## Problem: scan speed for a resist dose of 80 mJ/cm²

An EUV scanner exposes a row of adjoining fields on a wafer. Neighbouring fields are scanned in opposite directions. All lengths, speeds and powers refer to wafer level unless the mask is named. The stage and power values below are assumed parameters of a model scanner.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Resist dose | $D$ | 80 mJ/cm² | given |
| Field length along the scan | $H$ | 33 mm | given |
| Field and slit width across the scan | $W$ | 26 mm | given |
| Slit height along the scan | $h$ | 1.6 mm | given |
| Reduction from mask to wafer | $M$ | 4 | given |
| Greatest mean power in the full slit | $P$ | 6 W | assumed |
| Greatest mask-stage acceleration | $A_m$ | 40 m/s² | assumed |
| Greatest wafer-stage acceleration, each axis | $A_w$ | 40 m/s² | assumed |

The model rests on these premises:

- The slit is a uniformly lit rectangle, and the source is treated as continuous. Its power can be attenuated below $P$.
- Blades block light that would fall outside the field.
- The speed $v$ is constant from the moment the leading edge of the slit enters the field until the trailing edge leaves it.
- Accelerations switch on and off instantly, and no settling time is added.
- The two wafer-stage axes move independently. The step to the next field, over a distance $W$, starts together with the reversal of the scan.

Find:

1. the greatest scan speed that the power permits;
2. the speed that would minimise the time per field if acceleration were the sole limit;
3. the best speed and the least time per field with both limits in force;
4. the slit power at which the power limit ceases to bind, and the time per field that it gives.

## Solution

### Power limit

The slit has area $Wh$, so its irradiance at full power is $P/(Wh)$. A point of the resist crosses the slit in a time $h/v$ and receives the dose

$$
\frac{P}{Wh}\,\frac{h}{v}=\frac{P}{Wv}.
$$

The slit height cancels. This dose must be at least $D$, with attenuation removing any excess, and therefore

$$
v\le v_P=\frac{P}{DW}.
$$

In SI units,

$$
v_P=\frac{6\ \mathrm{W}}{(800\ \mathrm{J/m^2})(0.0260\ \mathrm{m})}
=0.288\ \mathrm{m/s}.
$$

### Time per field

During exposure the stage travels the field length plus the slit height,

$$
L=H+h=33\ \mathrm{mm}+1.6\ \mathrm{mm}=34.6\ \mathrm{mm},
$$

which takes $L/v$.

The mask moves $M$ times as fast as the wafer, so its acceleration is also $M$ times as large. The mask stage thus limits the wafer-equivalent acceleration to

$$
a=\frac{A_m}{M}=\frac{40\ \mathrm{m/s^2}}{4}=10\ \mathrm{m/s^2}.
$$

This is below $A_w$, so the mask stage sets the limit along the scan.

After exposure the velocity must change from $+v$ to $-v$. At constant acceleration of magnitude $a$ this takes $2v/a$. The net displacement in that time is

$$
v\,\frac{2v}{a}-\frac{a}{2}\left(\frac{2v}{a}\right)^2=0,
$$

so the stage is back at the edge of the row with the velocity needed for the next field. If the sideways step fits into the reversal, the time per field is

$$
T(v)=\frac{L}{v}+\frac{2v}{a}.
$$

### Optimum under the acceleration limit

The derivative is

$$
\frac{dT}{dv}=-\frac{L}{v^2}+\frac{2}{a}.
$$

It vanishes at

$$
v_a=\sqrt{\frac{aL}{2}}.
$$

Completing the square shows that this point is the minimum over all positive speeds:

$$
T(v)=2\sqrt{\frac{2L}{a}}+\frac{2\,(v-v_a)^2}{a\,v}.
$$

The second term is never negative and vanishes at $v=v_a$. Numerically,

$$
v_a=\sqrt{\frac{(10\ \mathrm{m/s^2})(0.0346\ \mathrm{m})}{2}}
=0.416\ \mathrm{m/s}.
$$

### Both limits together

Since $v_P<v_a$, the power limit binds. For $v<v_a$ the derivative $dT/dv$ is negative, so $T$ falls as $v$ rises towards $v_P$. The best permitted speed is therefore

$$
v=\min(v_a,v_P)=v_P=0.288\ \mathrm{m/s}.
$$

The two parts of the cycle are

$$
\frac{L}{v_P}=\frac{0.0346\ \mathrm{m}}{0.288\ \mathrm{m/s}}=120\ \mathrm{ms},
$$

$$
\frac{2v_P}{a}=\frac{2\,(0.288\ \mathrm{m/s})}{10\ \mathrm{m/s^2}}=57.7\ \mathrm{ms}.
$$

Their sum is the time per field,

$$
T(v_P)=178\ \mathrm{ms}.
$$

### Check of the sideways step

The wafer stage accelerates over the distance $W/2$ and brakes over the other half. If the whole step takes $t_s$, then

$$
\frac{W}{2}=\frac{A_w}{2}\left(\frac{t_s}{2}\right)^2,
\qquad
t_s=2\sqrt{\frac{W}{A_w}}.
$$

This gives

$$
t_s=2\sqrt{\frac{0.0260\ \mathrm{m}}{40\ \mathrm{m/s^2}}}=51.0\ \mathrm{ms},
$$

which is shorter than the reversal at $v_P$. The step adds no time.

At lower speeds the reversal may become shorter than the step. The full time per field is then $L/v+\max(2v/a,\,t_s)$, which is at least $T(v)$. For every $v\le v_P$ it is thus at least $T(v_P)$, and $v_P$ remains the best choice.

The time per field has its minimum at $v_a$, where the falling exposure time crosses the rising reversal time. The full time and its two parts are plotted against the scan speed for $L=34.6$ mm, $a=10$ m/s² and $t_s=51.0$ ms; the sideways step sets the level part of the lower-speed reversal curve. The power limit $v_P$, drawn for 6 W and 80 mJ/cm², lies on the falling side of the minimum, so the speeds to its right are out of reach at this power.

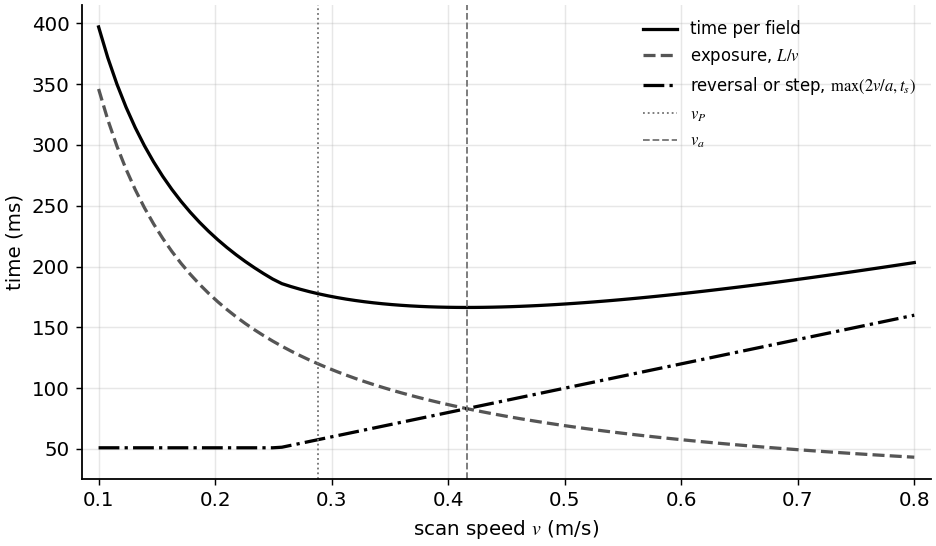

### Power at which the limits meet

The power limit ceases to bind when $v_P$ reaches $v_a$. The required slit power is

$$
P^*=DWv_a=(800\ \mathrm{J/m^2})(0.0260\ \mathrm{m})(0.416\ \mathrm{m/s})
=8.65\ \mathrm{W}.
$$

The reversal at $v_a$ is longer than at $v_P$, so the sideways step still fits. The time per field becomes

$$
T(v_a)=2\sqrt{\frac{2L}{a}}
=2\sqrt{\frac{2\,(0.0346\ \mathrm{m})}{10\ \mathrm{m/s^2}}}
=166\ \mathrm{ms}.
$$

Raising the power from $P$ to $P^*$, by 44.2 %, therefore shortens the time per field by 6.34 %. Power beyond $P^*$ brings no further gain in this model, since $v_a$ already minimises $T$.

The same boundary can be stated as a dose. At the assumed power of 6 W the two limits meet at

$$
D^*=\frac{P}{Wv_a}=55.5\ \mathrm{mJ/cm^2}.
$$

The resist dose of 80 mJ/cm² exceeds $D^*$, which places the exposure in the power-limited regime.

### Results

| Quantity | Value |
|---|---|
| Power-limited speed $v_P$, the speed to use | 0.288 m/s |
| Acceleration-limited optimum $v_a$ | 0.416 m/s |
| Least time per field at 6 W | 178 ms |
| Power $P^*$ at which the limits meet | 8.65 W |
| Time per field at $P^*$ | 166 ms |